\section{No-go theorem for equilibrium superradiance from the Thomas--Reiche--Kuhn sum rule}

\subsection{Premises and conventions}

Equilibrium superradiance means a macroscopic static field $\langle A\rangle\propto\sqrt{N}\,A_0$ of a cavity mode in the ground state or in a thermal state, without an external drive. Here $N$ is the number of emitters and $A_0$ is the vacuum amplitude of the mode. The theorem rests on four premises.
\begin{enumerate}
\item The matter consists of $N_e$ nonrelativistic electrons of charge $-e$ and mass $m$. A potential $U(\mathbf r_1,\dots,\mathbf r_{N_e})$, which contains the Coulomb energy and the attraction to fixed nuclei, confines them to a finite region.
\item One cavity mode of angular frequency $\omega_c$ is kept. Its vector potential is uniform over the matter, $\mathbf A=A_0X\mathbf u$, with $X=a+a^\dagger$, $[a,a^\dagger]=1$ and a real unit vector $\mathbf u$.
\item The coupling is minimal, $\mathbf p_j\to\mathbf p_j+e\mathbf A$. Spin does not couple to the mode.
\item The ground state $|0\rangle$ of the uncoupled matter is nondegenerate.
\end{enumerate}
SI units and the Coulomb gauge are used, and the zero-point energy of the mode is dropped. The coupling constants $g$ and $D$ are angular frequencies. The Hamiltonian is
\begin{equation}
H=\hbar\omega_c a^\dagger a+\sum_{j=1}^{N_e}\frac{(\mathbf p_j+eA_0X\mathbf u)^2}{2m}+U .
\label{eq:H}
\end{equation}
Let $P=\sum_j\mathbf p_j\cdot\mathbf u$ and $Q=\sum_j\mathbf r_j\cdot\mathbf u$, and let $H_m=\sum_j\mathbf p_j^2/2m+U$. Since $X$ commutes with all $\mathbf p_j$, expansion of the square gives
\begin{equation}
H=\hbar\omega_c a^\dagger a+H_m+\frac{eA_0}{m}PX+\hbar DX^2,
\qquad
D=\frac{N_ee^2A_0^2}{2m\hbar}.
\label{eq:expanded}
\end{equation}
The coefficient $D$ of the diamagnetic term is thus fixed by the same $A_0$, $e$ and $m$ that fix the linear coupling.

\subsection{The sum rule ties $D$ to the couplings}

Let $H_m|n\rangle=E_n|n\rangle$ and $\omega_n=(E_n-E_0)/\hbar$, and write $O_{n0}=\langle n|O|0\rangle$ for an operator $O$. The potential $U$ commutes with $Q$, so
\begin{equation}
[Q,H_m]=\frac{i\hbar}{m}P,\qquad [Q,P]=i\hbar N_e .
\label{eq:comm}
\end{equation}
The matrix element of the first commutator between $\langle n|$ and $|0\rangle$ is
\begin{equation}
-\hbar\omega_nQ_{n0}=\frac{i\hbar}{m}P_{n0}
\quad\Longrightarrow\quad
P_{n0}=im\omega_nQ_{n0}.
\label{eq:PQ}
\end{equation}
In particular $P_{00}=0$. Insertion of a complete set of states in the second commutator gives
\begin{equation}
i\hbar N_e=\sum_n\left(Q_{n0}^*P_{n0}-P_{n0}^*Q_{n0}\right)
=2im\sum_n\omega_n|Q_{n0}|^2 .
\end{equation}
With $|Q_{n0}|^2=|P_{n0}|^2/(m\omega_n)^2$ for $n\neq0$ this becomes the Thomas--Reiche--Kuhn (TRK) sum rule in momentum form,
\begin{equation}
\sum_{n\neq0}\frac{2|P_{n0}|^2}{m\hbar\omega_n}=N_e .
\label{eq:TRK}
\end{equation}
Define the coupling of the transition $0\to n$ by $g_n=eA_0|P_{n0}|/(m\hbar)$. Then
\begin{equation}
\sum_{n\neq0}\frac{g_n^2}{\omega_n}
=\frac{e^2A_0^2}{m^2\hbar^2}\,\frac{m\hbar N_e}{2}
=\frac{N_ee^2A_0^2}{2m\hbar}=D .
\label{eq:Dsum}
\end{equation}
Every term of the sum is nonnegative. For any one transition, of frequency $\omega_0$ and coupling $g$, it follows that
\begin{equation}
D\ge\frac{g^2}{\omega_0}.
\label{eq:bound}
\end{equation}

\subsection{The normal phase is stable}

Now let the matter be $N$ identical atoms that do not interact with each other. Let $|n\rangle_i$ be the states of atom $i$, and let $p_{n0}$ be the matrix element of its momentum along $\mathbf u$. The collective operators
\begin{equation}
b_n^\dagger=\frac{1}{\sqrt N}\sum_{i=1}^N|n\rangle_i\,{}_i\langle0|
\end{equation}
obey $[b_n,b_{n'}^\dagger]=\delta_{nn'}$ in the limit $N\to\infty$ with a finite number of excitations. The state $b_n^\dagger|0\rangle$ has $P_{n0}=\sqrt N\,p_{n0}$. At fixed density $A_0\propto N^{-1/2}$, so $g_n$ stays finite. Matrix elements of $P$ between excited atomic states lack the factor $\sqrt N$, and their coupling vanishes in this limit. The phase of $P_{n0}$ is absorbed in $b_n$. With $Y_n=b_n+b_n^\dagger$ the Hamiltonian becomes, up to a constant,
\begin{equation}
\frac{H}{\hbar}=\omega_ca^\dagger a+\sum_n\omega_nb_n^\dagger b_n+\sum_ng_nXY_n+DX^2 .
\label{eq:Hopfield}
\end{equation}

Keep first a single transition, with $b$, $Y$, $\omega_0$ and $g$. Let $\Pi_X=i(a^\dagger-a)$, so that $[X,\Pi_X]=2i$ and $a^\dagger a=(X^2+\Pi_X^2-2)/4$. The same relations hold for $b$, $Y$ and $\Pi_Y$. The $\Pi$ terms are positive, and the terms in $X$ and $Y$ form
\begin{equation}
\begin{pmatrix}X&Y\end{pmatrix}
\begin{pmatrix}\omega_c/4+D&g/2\\ g/2&\omega_0/4\end{pmatrix}
\begin{pmatrix}X\\Y\end{pmatrix}.
\label{eq:form}
\end{equation}
Both diagonal elements are positive. The form therefore has a negative direction if and only if its determinant is negative, which is the condition
\begin{equation}
4g^2>\omega_0(\omega_c+4D).
\label{eq:instability}
\end{equation}
The Heisenberg equations express the same condition through the normal modes. They read
\begin{equation}
\ddot X=-\omega_c(\omega_c+4D)X-2g\omega_cY,\qquad
\ddot Y=-\omega_0^2Y-2g\omega_0X ,
\end{equation}
so the squared frequencies $\Omega_\pm^2$ have the sum and the product
\begin{equation}
\begin{aligned}
\Omega_+^2+\Omega_-^2&=\omega_c(\omega_c+4D)+\omega_0^2,\\
\Omega_+^2\Omega_-^2&=\omega_c\omega_0\left[\omega_0(\omega_c+4D)-4g^2\right].
\end{aligned}
\label{eq:modes}
\end{equation}
The bound \eqref{eq:bound} gives $4\omega_0D\ge4g^2$, hence
\begin{equation}
\omega_0(\omega_c+4D)-4g^2\ge\omega_0\omega_c>0 .
\label{eq:nogo}
\end{equation}
Condition \eqref{eq:instability} cannot be met, whatever the value of $g$. If $D$ were set to zero, the condition would read $4g^2>\omega_0\omega_c$ and could be met; the sum rule forbids this choice.

The coupling $g$ is varied in the figure, which shows the squared frequency $\Omega_-^2$ of the lower normal mode at resonance, $\omega_0=\omega_c$, for $D=0$ and for the smallest value allowed by the sum rule, $D=g^2/\omega_0$. Without the diamagnetic term $\Omega_-^2$ becomes negative beyond $g=\omega_c/2$, and the normal phase is unstable there. With the smallest allowed $D$ the mode softens as $g$ grows, but $\Omega_-^2$ stays positive.

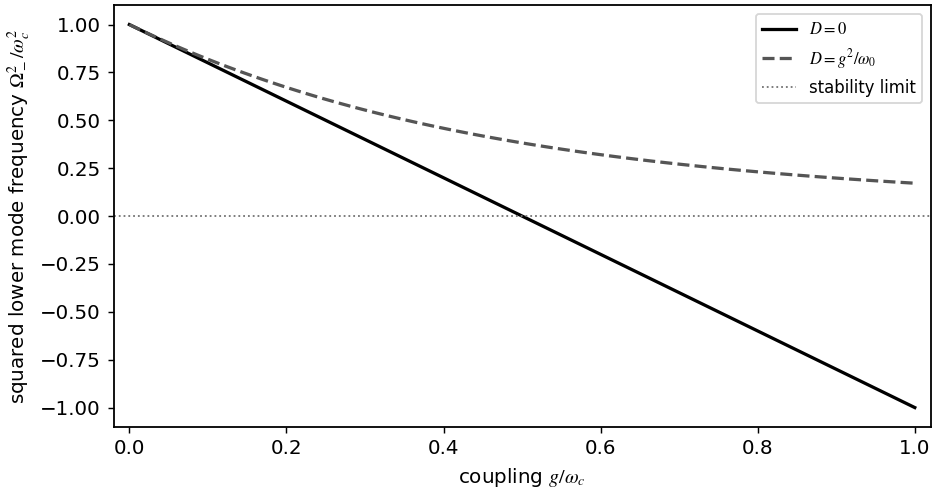

With all transitions kept, minimise the quadratic form over each $Y_n$ at fixed $X$. The minimum lies at $Y_n=-2g_nX/\omega_n$, where
\begin{equation}
\frac{\omega_n}{4}Y_n^2+g_nXY_n=-\frac{g_n^2}{\omega_n}X^2 .
\end{equation}
By \eqref{eq:Dsum} the remaining form is
\begin{equation}
\left(\frac{\omega_c}{4}+D-\sum_n\frac{g_n^2}{\omega_n}\right)X^2=\frac{\omega_c}{4}X^2 .
\label{eq:bare}
\end{equation}
The static restoring constant is that of the empty cavity.

\subsection{Gauge invariance and the general theorem}

The cancellation in \eqref{eq:bare} expresses gauge invariance. Replace $A_0X$ by a static number $A$. The unitary operator $W=e^{-ieAQ/\hbar}$ satisfies $W\mathbf p_jW^\dagger=\mathbf p_j+eA\mathbf u$ and leaves $U$ unchanged. The matter Hamiltonian in the field $A$ is then $WH_mW^\dagger$, and its ground-state energy $E_0(A)$ does not depend on $A$. Second-order perturbation theory turns this into
\begin{equation}
0=\frac{d^2E_0}{dA^2}\bigg|_{A=0}
=\frac{N_ee^2}{m}-\frac{2e^2}{m^2}\sum_{n\ne0}\frac{|P_{n0}|^2}{\hbar\omega_n},
\end{equation}
which is \eqref{eq:TRK} again. The diamagnetic and paramagnetic parts of the static uniform current response cancel.

The argument extends to the quantised mode and to interacting electrons at any temperature. The Hamiltonian \eqref{eq:H} is used without the approximations of the preceding subsection. To detect spontaneous order, add a source of strength $\eta$,
\begin{equation}
H_\eta=H-\hbar\eta X .
\end{equation}
The electron velocity along $\mathbf u$, summed over all electrons, is
\begin{equation}
J=\sum_j\frac{(\mathbf p_j+eA_0X\mathbf u)\cdot\mathbf u}{m}=\frac{i}{\hbar}[H_\eta,Q].
\label{eq:velocity}
\end{equation}
In the ground state or a thermal state of $H_\eta$, the density operator commutes with $H_\eta$. The cyclic property of the trace gives $\langle[H_\eta,O]\rangle=0$ for $O=Q$, which is bounded because the electrons are confined, and for $O=a$, whose moments are finite in these states. The choice $O=Q$ gives $\langle J\rangle=0$. For $O=a$, use $[a,X]=1$:
\begin{equation}
0=\langle[a,H_\eta]\rangle=\hbar\omega_c\langle a\rangle+eA_0\langle J\rangle-\hbar\eta .
\label{eq:stationary}
\end{equation}
With $\langle J\rangle=0$ the result is
\begin{equation}
\langle X\rangle=\frac{2\eta}{\omega_c},\qquad
\langle\mathbf A\rangle=\frac{2A_0\eta}{\omega_c}\,\mathbf u .
\label{eq:theorem}
\end{equation}
This is the response of the empty cavity. At $\eta=0$ it gives $\langle\mathbf A\rangle=0$. For the ground-state energy $\mathcal E(\eta)$ of the coupled system, the Hellmann--Feynman theorem $d\mathcal E/d\eta=-\hbar\langle X\rangle$ gives $\mathcal E(\eta)=\mathcal E(0)-\hbar\eta^2/\omega_c$.

Spontaneous order would appear as a nonzero $\langle X\rangle/\sqrt N$ when a source $\eta=\epsilon\sqrt N$ is removed after the limit $N\to\infty$. Equation \eqref{eq:theorem} gives $\langle X\rangle/\sqrt N=2\epsilon/\omega_c$ for every $N$, which vanishes with $\epsilon$. Under premises 1--3 there is no equilibrium superradiance. Premise 4 entered the perturbative sum rule, and this last proof does not need it.

\subsection{Magnetic-dipole coupled spins evade the premises}

A spin couples to $\mathbf B=\nabla\times\mathbf A$, which is zero for a uniform $\mathbf A$. Premises 2 and 3 are therefore both given up. Consider $N$ localised spins of length $S$ and $g$-factor $g_L$ in a volume $V$, as a model of an insulating rare-earth salt. Their density is $\rho=N/V$. Orbital motion is not part of the model.

The magnetic field of the mode is taken as uniform in $V$ and zero outside, $B_x=b_0X$. Its energy $Vb_0^2X^2/(2\mu_0)$ must equal the term $\hbar\omega_cX^2/4$ of $\hbar\omega_ca^\dagger a$, so
\begin{equation}
b_0=\sqrt{\frac{\mu_0\hbar\omega_c}{2V}} .
\end{equation}
A static field $B_0$ along $z$ acts on each spin. Among the direct dipole interactions, the model keeps the one between $x$ components.

This interaction follows from the Lorentz construction for a uniform magnetisation $M_x$ on a lattice of cubic symmetry. Draw a sphere around one spin. The fields of the dipoles inside cancel, because the sum of $(3x^2-r^2)/r^5$ over a cubic shell is zero. The surface of the sphere adds $M_x\int_0^\pi\tfrac12\cos^2\theta\sin\theta\,d\theta=M_x/3$ to the macroscopic field $H_x$. The spin then feels
\begin{equation}
B_{\mathrm{loc}}=\mu_0\left(H_x+\tfrac13M_x\right)=B_x-\kappa\mu_0M_x,\qquad \kappa=\tfrac23 ,
\end{equation}
where $B_x=\mu_0(H_x+M_x)$ was used. The correction corresponds to an energy $\kappa\mu_0VM_x^2/2$. With total spin components $S_x$, $S_z$ and $VM_x=-g_L\mu_BS_x$, the model Hamiltonian is
\begin{equation}
H_s=\hbar\omega_ca^\dagger a+\hbar\omega_0S_z+g_L\mu_Bb_0XS_x
+\frac{\kappa\mu_0(g_L\mu_B)^2}{2V}S_x^2,
\quad \hbar\omega_0=g_L\mu_BB_0 .
\label{eq:spinH}
\end{equation}
Near the polarised state $S_z=-NS$, the Holstein--Primakoff transformation gives, for $N\to\infty$, $S_z=-NS+b^\dagger b$ and $S_x=\sqrt{NS/2}\,Y$. With the saturation magnetisation $M=\rho g_L\mu_BS$,
\begin{equation}
\frac{H_s}{\hbar}=\omega_ca^\dagger a+\omega_0b^\dagger b+gXY+\kappa\frac{g^2}{\omega_c}Y^2,
\qquad
4g^2=\omega_c\frac{g_L\mu_B}{\hbar}\mu_0M ,
\label{eq:spinboson}
\end{equation}
up to a constant. The quadratic term now belongs to the matter, and its coefficient is the fraction $\kappa<1$ of the value $g^2/\omega_c$ that would ensure stability for every $g$. The determinant of the form in $X$ and $Y$ is negative if
\begin{equation}
4(1-\kappa)g^2>\omega_c\omega_0
\quad\Longleftrightarrow\quad
(1-\kappa)\mu_0M>B_0 .
\label{eq:spincrit}
\end{equation}
This can be met by a dense magnet in a weak bias field. The counterpart of \eqref{eq:stationary} without source is $\hbar\omega_c\langle a\rangle=-g_L\mu_Bb_0\langle S_x\rangle$. Here $S_x$ takes the place of the velocity $J$, and no position operator forces its mean to vanish.

Beyond the threshold, take a product of a coherent field state and spins whose moments are tilted by $\theta$ from the $z$ axis. To leading order in $N$ its energy density is
\begin{equation}
\frac{B_x^2}{2\mu_0}-MB_x\sin\theta+\frac{\kappa\mu_0M^2}{2}\sin^2\theta-MB_0\cos\theta .
\end{equation}
Minimisation over $B_x$ gives $B_x=\mu_0M\sin\theta$. What remains is $-(1-\kappa)\mu_0M^2\sin^2\theta/2-MB_0\cos\theta$, and its minimum lies at
\begin{equation}
\cos\theta=\frac{B_0}{(1-\kappa)\mu_0M}.
\label{eq:tilt}
\end{equation}
In this mean-field state the mode carries a static field $B_x\neq0$, and hence a nonzero static $\mathbf A$.

\subsection{Numerical illustration: a model gadolinium salt}

The model salt has an assumed spin $S=3.5$, an assumed $g$-factor $g_L=2$ and an assumed density $\rho=5\,\mathrm{nm^{-3}}$ on a cubic lattice. The resonator frequency is assumed to be $\omega_c/2\pi=5\,\mathrm{GHz}$, and the bias field is $B_0=50\,\mathrm{mT}$. All results are those of the model.

The saturation magnetisation gives $\mu_0M=408\,\mathrm{mT}$. The threshold field is one third of this, $(1-\kappa)\mu_0M=136\,\mathrm{mT}$, which exceeds $B_0$. In frequencies, $\omega_0/2\pi=1.40\,\mathrm{GHz}$ and $g/2\pi=3.78\,\mathrm{GHz}$, so that
\begin{equation}
\frac{4(1-\kappa)g^2}{\omega_c\omega_0}=2.72>1 .
\end{equation}
The polarised state is unstable. Equation \eqref{eq:tilt} gives a tilt of $68.4^\circ$ and a static resonator field $B_x=379\,\mathrm{mT}$.

For comparison, give an electric-dipole model the same $\omega_c$, $\omega_0$ and $g$. The sum rule then requires at least $D/2\pi=g^2/(2\pi\omega_0)=10.2\,\mathrm{GHz}$, and at this smallest value
\begin{equation}
\frac{4g^2}{\omega_0(\omega_c+4D)}=0.891<1 .
\end{equation}
A larger $D$ lowers this ratio further. At equal coupling the magnetic model orders, while the electric-dipole model remains in its normal phase.